# Minimum vapour pressure of a dissociating monochalcogenide

A solid compound MX of a metal M and a chalcogen X that evaporates by the reaction

$$\mathrm{MX(s)} = \mathrm{M(g)} + \tfrac12\,\mathrm{X_2(g)} \tag{1}$$

fixes a product of two partial pressures and leaves their sum open. I derive the smallest value this sum can take at a given temperature, the composition of the vapour at that point, and the condition under which a closed vessel settles there.

## 1. Premises and conventions

1. The system has a uniform temperature $T$ and a uniform pressure $P$. Unless I say otherwise, solid and gas are in equilibrium with respect to reaction (1).
2. The gas consists of atoms M and molecules $\mathrm{X_2}$ and of no other species. It is an ideal mixture, so that $P = p_{\mathrm M} + p_{\mathrm{X_2}}$.
3. The solid is a pure bulk phase with the fixed atomic ratio 1:1. Its chemical potential $\mu_{\mathrm s}$ equals its standard value $\mu_{\mathrm s}^\circ(T)$ and does not depend on pressure. Section 8 replaces this last statement by a solid of finite molar volume.
4. MX is the one condensed phase present.

Chemical potentials are molar, and $R$ is the gas constant. The standard state of each gas is the pure ideal gas at the pressure $p^\circ$, and that of the solid is the pure solid at $p^\circ$. By premise 2,

$$\mu_i = \mu_i^\circ(T) + RT\ln\frac{p_i}{p^\circ},\qquad i = \mathrm M,\ \mathrm{X_2}. \tag{2}$$

Reaction quantities refer to one mole of MX, with (1) read from left to right. I call the vapour stoichiometric when it holds equal numbers of M and X atoms. Each molecule carries two X atoms, so this means $p_{\mathrm M} = 2p_{\mathrm{X_2}}$.

## 2. The mass-action law

Let $d\xi$ moles of solid evaporate at fixed $T$ and $P$. The solid loses $d\xi$, and the gas gains $d\xi$ of M and $d\xi/2$ of $\mathrm{X_2}$. The Gibbs energy changes by $\Delta_r G\,d\xi$, where

$$\Delta_r G = \mu_{\mathrm M} + \tfrac12\mu_{\mathrm{X_2}} - \mu_{\mathrm s}. \tag{3}$$

I insert (2) and premise 3, and collect the standard terms in $\Delta G^\circ = \mu_{\mathrm M}^\circ + \tfrac12\mu_{\mathrm{X_2}}^\circ - \mu_{\mathrm s}^\circ$:

$$\Delta_r G = \Delta G^\circ + RT\ln\frac{p_{\mathrm M}\,p_{\mathrm{X_2}}^{1/2}}{(p^\circ)^{3/2}} = RT\ln\frac{Q}{K}. \tag{4}$$

The second form defines

$$Q = p_{\mathrm M}\,p_{\mathrm{X_2}}^{1/2},\qquad K = (p^\circ)^{3/2}\exp\left(-\frac{\Delta G^\circ}{RT}\right). \tag{5}$$

In this convention $K$ has the dimension of pressure to the power 3/2, and it is a function of temperature alone. The solid evaporates when $Q<K$ and grows when $Q>K$, because each of these changes lowers the Gibbs energy. Equilibrium requires $\Delta_r G = 0$, that is,

$$p_{\mathrm M}\,p_{\mathrm{X_2}}^{1/2} = K. \tag{6}$$

This is one equation for two partial pressures. At fixed temperature the equilibrium states therefore form a curve, and I look for the lowest total pressure along it.

## 3. The minimum

I use $q = p_{\mathrm{X_2}}$ as the coordinate on the curve. Equation (6) gives $p_{\mathrm M} = Kq^{-1/2}$, so

$$P(q) = Kq^{-1/2} + q,\qquad 0<q<\infty. \tag{7}$$

The first term diverges as $q\to0$ and the second as $q\to\infty$. The derivatives are

$$\frac{dP}{dq} = 1 - \frac{K}{2q^{3/2}},\qquad \frac{d^2P}{dq^2} = \frac{3K}{4q^{5/2}}. \tag{8}$$

The second derivative is positive for every $q>0$. The function is thus strictly convex, and a zero of its first derivative is its unique global minimum. That zero lies at $q^{3/2} = K/2$, and I denote it by

$$p_* = \left(\frac K2\right)^{2/3}. \tag{9}$$

Written the other way round, $K = 2p_*^{3/2}$. The metal pressure at this point is then $Kp_*^{-1/2} = 2p_*$, and the sum of the two partial pressures is $3p_*$. This is the result I set out to find:

$$\boxed{\,P_{\min} = 3\left(\frac K2\right)^{2/3}\quad\text{at}\quad p_{\mathrm M} = 2p_{\mathrm{X_2}}\,} \tag{10}$$

The vapour at the minimum is stoichiometric. The metal supplies two thirds of the pressure and the chalcogen one third.

For the later steps I need the whole curve in reduced form. I define $u = p_{\mathrm M}/(2p_*)$. Equation (6) with $K = 2p_*^{3/2}$ then gives

$$p_{\mathrm M} = 2p_*u,\qquad p_{\mathrm{X_2}} = \frac{p_*}{u^2},\qquad \frac{p_{\mathrm M}}{2p_{\mathrm{X_2}}} = u^3. \tag{11}$$

So $u^3$ is the ratio of M atoms to X atoms in the gas: the vapour is metal-rich for $u>1$ and chalcogen-rich for $u<1$. The reduced total pressure is

$$\Pi \equiv \frac{P}{P_{\min}} = \frac13\left(2u + \frac1{u^2}\right), \tag{12}$$

in which $K$ no longer appears. Subtracting 1 and factorising the numerator, I obtain

$$\Pi - 1 = \frac{2u^3 - 3u^2 + 1}{3u^2} = \frac{(u-1)^2(2u+1)}{3u^2}. \tag{13}$$

For positive $u$ the right side is positive except at $u=1$, where it vanishes. This proves (10) a second time, by algebra.

## 4. The minimum on the scale of the chalcogen potential

I define the chemical potential per mole of chalcogen atoms as $\mu_{\mathrm X} = \tfrac12\mu_{\mathrm{X_2}}$. The equilibrium condition then reads $\mu_{\mathrm M} + \mu_{\mathrm X} = \mu_{\mathrm s}$. From (5) and (9),

$$\ln\frac{p_*}{p^\circ} = -\frac23\left(\frac{\Delta G^\circ}{RT} + \ln2\right).$$

Putting $p_{\mathrm{X_2}} = p_*$ and $p_{\mathrm M} = 2p_*$ into (2) gives the two potentials at the minimum:

$$\mu_{\mathrm X}^* - \tfrac12\mu_{\mathrm{X_2}}^\circ = -\tfrac13\Delta G^\circ - \tfrac13RT\ln2,\qquad \mu_{\mathrm M}^* - \mu_{\mathrm M}^\circ = -\tfrac23\Delta G^\circ + \tfrac13RT\ln2. \tag{14}$$

Their sum is $-\Delta G^\circ$, as equilibrium demands. I measure the chalcogen potential from this point by $\delta = \mu_{\mathrm X} - \mu_{\mathrm X}^*$. Equations (2) and (11) give $\delta = \tfrac12RT\ln(p_{\mathrm{X_2}}/p_*) = -RT\ln u$, and (12) becomes

$$\Pi = \tfrac13\left(2e^{-\delta/RT} + e^{2\delta/RT}\right) = 1 + \left(\frac{\delta}{RT}\right)^2 + O\!\left[\left(\frac{\delta}{RT}\right)^3\right]. \tag{15}$$

The linear terms of the two exponentials cancel. Near the minimum each partial pressure changes in first order of $\delta$, while their sum changes in second order.

The Gibbs–Duhem relation shows why the cancellation occurs at the composition of the solid. Let $c_{\mathrm M} = p_{\mathrm M}/RT$ and $c_{\mathrm X} = 2p_{\mathrm{X_2}}/RT$ be the molar concentrations of the two kinds of atom in the gas. At fixed temperature the relation reads $dP = c_{\mathrm M}\,d\mu_{\mathrm M} + c_{\mathrm X}\,d\mu_{\mathrm X}$. The solid holds the sum of the two potentials constant, so $d\mu_{\mathrm M} = -d\mu_{\mathrm X}$ and

$$\frac{dP}{d\mu_{\mathrm X}} = c_{\mathrm X} - c_{\mathrm M}. \tag{16}$$

The slope of the total pressure is the excess concentration of chalcogen atoms in the gas. It is negative over the metal-rich branch, positive over the chalcogen-rich branch, and zero where the gas has the atomic ratio of the solid.

Premise 4 limits the part of the curve that I may use. Let $p_{\mathrm M}^{\mathrm{sat}}$ and $p_{\mathrm{X_2}}^{\mathrm{sat}}$ be the partial pressures of M and $\mathrm{X_2}$ in equilibrium with the respective pure condensed element. An element condenses if its potential in the gas exceeds that in its condensed form, which by (2) happens when the partial pressure exceeds the saturation value. With (11), staying below both saturation values means

$$\left(\frac{p_*}{p_{\mathrm{X_2}}^{\mathrm{sat}}}\right)^{1/2} < u < \frac{p_{\mathrm M}^{\mathrm{sat}}}{2p_*}. \tag{17}$$

The point $u=1$ lies in this interval if $P_{\min}$ is smaller than both $\tfrac32p_{\mathrm M}^{\mathrm{sat}}$ and $3p_{\mathrm{X_2}}^{\mathrm{sat}}$.

## 5. A prescribed total pressure

**Below the minimum.** Consider any mixture of M and $\mathrm{X_2}$ at total pressure $P$, in equilibrium with the solid or not, and let $y = p_{\mathrm M}/P$ be its mole fraction of metal. Then

$$Q = P^{3/2}\,y\,(1-y)^{1/2}. \tag{18}$$

The factor $y(1-y)^{1/2}$ vanishes at both ends of the interval $0\le y\le1$. Its logarithmic derivative, $1/y - 1/[2(1-y)]$, has one zero, at $y = 2/3$. The factor is therefore largest there, with the value $2/3^{3/2}$, and $Q\le2(P/3)^{3/2}$. Since $K = 2(P_{\min}/3)^{3/2}$ by (10), equation (4) yields

$$\Delta_r G \le \tfrac32RT\ln\frac{P}{P_{\min}}. \tag{19}$$

For $P<P_{\min}$ the right side is negative. If the total pressure is held below $P_{\min}$, evaporation lowers the Gibbs energy at every composition of the gas, and no choice of the ratio of M to $\mathrm{X_2}$ makes the solid stable.

**Above the minimum.** From (12), $d\Pi/du = \tfrac23(1-u^{-3})$. The pressure falls from infinity to $P_{\min}$ as $u$ rises to 1, and grows without bound afterwards. Each $\Pi>1$ thus belongs to two vapours, one on each side of $u=1$. To find them I put $w = 1/u$, which turns (12) into

$$w^3 - 3\Pi w + 2 = 0. \tag{20}$$

The substitution $w = 2\sqrt\Pi\cos\theta$ and the identity $4\cos^3\theta - 3\cos\theta = \cos3\theta$ reduce this to $\cos3\theta = -\Pi^{-3/2}$. With $\varphi = \arccos\Pi^{-3/2}$, which lies between 0 and $\pi/2$, the three roots belong to $3\theta = \pi-\varphi$, $\pi+\varphi$ and $3\pi-\varphi$. The last gives a negative $w$, which I discard. The other two are

$$w_\pm = 2\sqrt\Pi\,\cos\frac{\pi\mp\varphi}{3},\qquad p_{\mathrm M} = \frac{2p_*}{w_\pm},\qquad p_{\mathrm{X_2}} = p_*w_\pm^2. \tag{21}$$

The larger root $w_+$ is the chalcogen-rich vapour and $w_-$ the metal-rich one. As $\Pi\to1$, the angle $\varphi$ goes to zero and both roots merge at $w=1$. A total pressure above the minimum therefore leaves a choice between two compositions, while the minimum itself determines the composition.

## 6. A closed vessel

I now load an evacuated vessel with the compound and with a small amount of one of its elements, and treat the gas volume $V$ as fixed. Let $n_{\mathrm{ex}}$ be the total amount of M atoms minus the total amount of X atoms. It is positive for added metal and negative for added chalcogen. By premise 3 the solid holds equal amounts of both, and by premise 4 there is no other condensed phase, so the whole difference resides in the gas. The ideal gas law gives

$$p_{\mathrm M} - 2p_{\mathrm{X_2}} = D,\qquad D \equiv \frac{n_{\mathrm{ex}}RT}{V}. \tag{22}$$

Inserting (11) and $p_* = P_{\min}/3$, I find

$$u - \frac1{u^2} = \frac{3D}{2P_{\min}}. \tag{23}$$

The left side has the positive derivative $1 + 2u^{-3}$ and runs from $-\infty$ to $+\infty$. Each loading therefore has one equilibrium state. For $n_{\mathrm{ex}} = 0$ the solution is $u=1$: **the stoichiometric compound, heated in an evacuated closed vessel, establishes the pressure $P_{\min}$.** An excess of either element gives $u\ne1$ and, by (13), a higher pressure.

For a small excess the left side of (23) is $3(u-1)$ in first order, so $u - 1 = D/(2P_{\min})$ in that order. Equation (13) begins with $(u-1)^2$, and hence

$$\frac{P}{P_{\min}} = 1 + \left(\frac{D}{2P_{\min}}\right)^2 + O\!\left[\left(\frac{D}{P_{\min}}\right)^3\right]. \tag{24}$$

For a large excess I eliminate one partial pressure at a time with (22), which gives $P = D + 3p_{\mathrm{X_2}} = -\tfrac12D + \tfrac32p_{\mathrm M}$. If $D>0$, then $p_{\mathrm M}>D$, and (6) implies $p_{\mathrm{X_2}}<K^2/D^2$. If $D<0$, then $p_{\mathrm{X_2}}>|D|/2$, and (6) implies $p_{\mathrm M}<K(2/|D|)^{1/2}$. Thus

$$0<P-D<\frac{3K^2}{D^2}\quad(D>0),\qquad 0<P-\frac{|D|}{2}<\frac{3K}{2}\left(\frac{2}{|D|}\right)^{1/2}\quad(D<0). \tag{25}$$

With growing excess the pressure approaches that of the added element by itself: $D$ for the metal, and $|D|/2$ for the chalcogen, whose atoms are paired.

Some solid has to remain for these results to apply. The amount of compound that has evaporated equals the amount of the minority atom in the gas, which is $V/RT$ times the smaller of $p_{\mathrm M}$ and $2p_{\mathrm{X_2}}$. By (11) these pressures are $2p_*u$ and $2p_*u^{-2}$, and the smaller of them cannot exceed $2p_*$. A charge of compound larger than

$$n_* = \frac{2P_{\min}V}{3RT} \tag{26}$$

therefore leaves solid at every excess. The evaporated amount reaches $n_*$ at $u=1$, so the state of lowest pressure is also the state in which the most compound has evaporated.

## 7. Dependence on temperature

Equations (5) and (10) give $\ln(P_{\min}/p^\circ) = \ln3 - \tfrac23\ln2 - \tfrac23\Delta G^\circ/RT$. With the standard enthalpy and entropy of reaction, defined so that $\Delta G^\circ = \Delta H^\circ - T\Delta S^\circ$, this is

$$P_{\min} = \frac{3}{2^{2/3}}\,p^\circ\exp\left(\frac{2\Delta S^\circ}{3R} - \frac{2\Delta H^\circ}{3RT}\right). \tag{27}$$

The Gibbs–Helmholtz equation, $d(\Delta G^\circ/T)/dT = -\Delta H^\circ/T^2$, gives the slope whether or not $\Delta H^\circ$ varies with temperature:

$$\frac{d\ln P_{\min}}{dT} = \frac{2\Delta H^\circ}{3RT^2}. \tag{28}$$

The enthalpy that governs the minimum pressure is $\tfrac23\Delta H^\circ$. This is the enthalpy of reaction per mole of gas formed, since one mole of solid yields 3/2 moles of gas.

## 8. The volume of the solid

To find what the pressure independence in premise 3 leaves out, I give the solid a constant molar volume $v$. Integrating $(\partial\mu_{\mathrm s}/\partial P)_T = v$ gives $\mu_{\mathrm s} = \mu_{\mathrm s}^\circ + v(P-p^\circ)$. In (3) this multiplies the equilibrium value of $Q$ by $\exp[v(P-p^\circ)/RT]$. With (18) the equilibrium condition becomes

$$P^{3/2}\exp\left[-\frac{v(P-p^\circ)}{RT}\right] = \frac{K}{y(1-y)^{1/2}}. \tag{29}$$

The logarithmic derivative of the left side with respect to $P$ is $3/(2P) - v/RT$, which is positive for $vP/RT<3/2$. In that range the lowest pressure belongs to the smallest right side, and by Section 5 this is again $y = 2/3$. The minimum stays at the stoichiometric composition. Its value $P'_{\min}$ follows on raising (29) to the power 2/3:

$$P'_{\min} = P_{\min}\exp\left[\frac{2v(P'_{\min}-p^\circ)}{3RT}\right].$$

To first order in $v$, the relative shift is

$$\frac{P'_{\min}}{P_{\min}} - 1 = \frac{2v(P_{\min}-p^\circ)}{3RT}. \tag{30}$$

## 9. Numerical illustration: a model of CdS at 1050 K

I take M = Cd and X = S at $T$ = 1050 K, with the standard pressure $p^\circ$ = 1.0 × 10⁵ Pa. For reaction (1) at this temperature I assume the round model parameters $\Delta H^\circ$ = 320 kJ/mol and $\Delta S^\circ$ = 200 J/(mol K). I also assume that premises 1 to 4 hold for every state below. The resulting pressures are those of this model and are not measured properties of CdS.

**The minimum.** The standard Gibbs energy of reaction is $\Delta G^\circ$ = 110 kJ/mol. Equation (5) gives $K/(p^\circ)^{3/2}$ = 3.37 × 10⁻⁶, or $K$ = 107 $\mathrm{Pa^{3/2}}$. By (9) and (10) the partial pressures at the minimum are $p_{\mathrm{S_2}}$ = 14.2 Pa and $p_{\mathrm{Cd}}$ = 28.3 Pa, and

$P_{\min}$ = **42.5 Pa**.

By (14) the sulfur potential at this point is $\mu_{\mathrm S}^* - \tfrac12\mu_{\mathrm{S_2}}^\circ$ = −38.7 kJ/mol, or −0.401 eV per atom. By (28) the logarithm of the minimum pressure rises with temperature at the rate 0.0233 $\mathrm{K^{-1}}$.

How does the pressure over the solid change when the sulfur potential moves away from $\mu_{\mathrm S}^*$? The plot shows the two partial pressures and their sum (15) against $\delta = \mu_{\mathrm S} - \mu_{\mathrm S}^*$ at $T$ = 1050 K: on the logarithmic axis $p_{\mathrm{Cd}}$ falls along a straight line, and $p_{\mathrm{S_2}}$ rises along one that is twice as steep. The sum approaches $p_{\mathrm{Cd}}$ on the left and $p_{\mathrm{S_2}}$ on the right, and its minimum of 42.5 Pa lies at $\delta = 0$, where $p_{\mathrm{Cd}} = 2p_{\mathrm{S_2}}$, to the left of the crossing of the two lines.

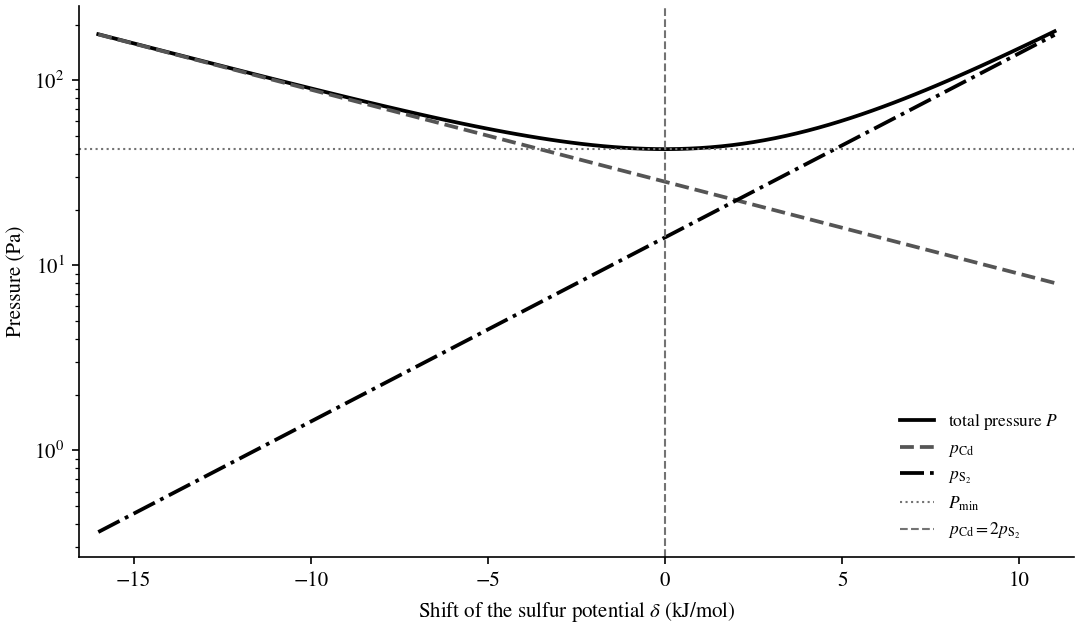

**The volume term.** I use the compiled lattice constants of wurtzite CdS, $a$ = 4.136 Å and $c$ = 6.714 Å (Biswas 2022, temperature not stated), and assume that they hold at $T$. The hexagonal cell has the volume $\sqrt3\,a^2c/2$ and contains two formula units. With the Avogadro constant $N_A$, the molar volume is $v = \sqrt3\,N_Aa^2c/4$ = 29.9 cm³/mol. Then $vP_{\min}/RT$ = 1.46 × 10⁻⁷, which is below 3/2 as Section 8 requires. The relative shift (30) is −2.29 × 10⁻⁴, less than one part in a thousand in magnitude, and I omit it from the remaining numbers.

**A prescribed pressure.** At $P$ = 100 Pa the reduced pressure is $\Pi$ = 2.35. Equation (21) gives a sulfur-rich vapour with $p_{\mathrm{Cd}}$ = 11.3 Pa and $p_{\mathrm{S_2}}$ = 88.7 Pa, and a cadmium-rich vapour with $p_{\mathrm{Cd}}$ = 98.8 Pa and $p_{\mathrm{S_2}}$ = 1.16 Pa. Both are in equilibrium with the same solid at the same temperature and total pressure.

**A closed vessel.** For a gas volume $V$ = 20 cm³, equation (26) shows that a charge of more than 6.49 × 10⁻⁸ mol of the compound leaves solid present. I solve (23) for five loadings and obtain the pressures from (11) and the shift of the sulfur potential from $\delta = -RT\ln u$. Negative $n_{\mathrm{ex}}$ means added sulfur, counted in moles of atoms.

| $n_{\mathrm{ex}}$ (mol) | $u$ | $p_{\mathrm{Cd}}$ (Pa) | $p_{\mathrm{S_2}}$ (Pa) | $P$ (Pa) | $\delta$ (kJ/mol) |
|---|---|---|---|---|---|
| −4.00 × 10⁻⁷ | 0.391 | 11.1 | 92.8 | 104 | 8.21 |
| −1.00 × 10⁻⁷ | 0.672 | 19.0 | 31.3 | 50.4 | 3.47 |
| 0 | 1 | 28.3 | 14.2 | 42.5 | 0 |
| 10⁻⁷ | 1.84 | 52.0 | 4.20 | 56.2 | −5.31 |
| 4 × 10⁻⁷ | 6.19 | 175 | 0.370 | 176 | −15.9 |

At both sizes of the excess, added cadmium raises the pressure more than the same amount of sulfur atoms does. The larger cadmium excess multiplies the pressure by 4.13, and the larger sulfur excess multiplies it by 2.44. The lowest pressure, 42.5 Pa, belongs to the vessel loaded with the stoichiometric compound, in which $p_{\mathrm{Cd}} = 2p_{\mathrm{S_2}}$.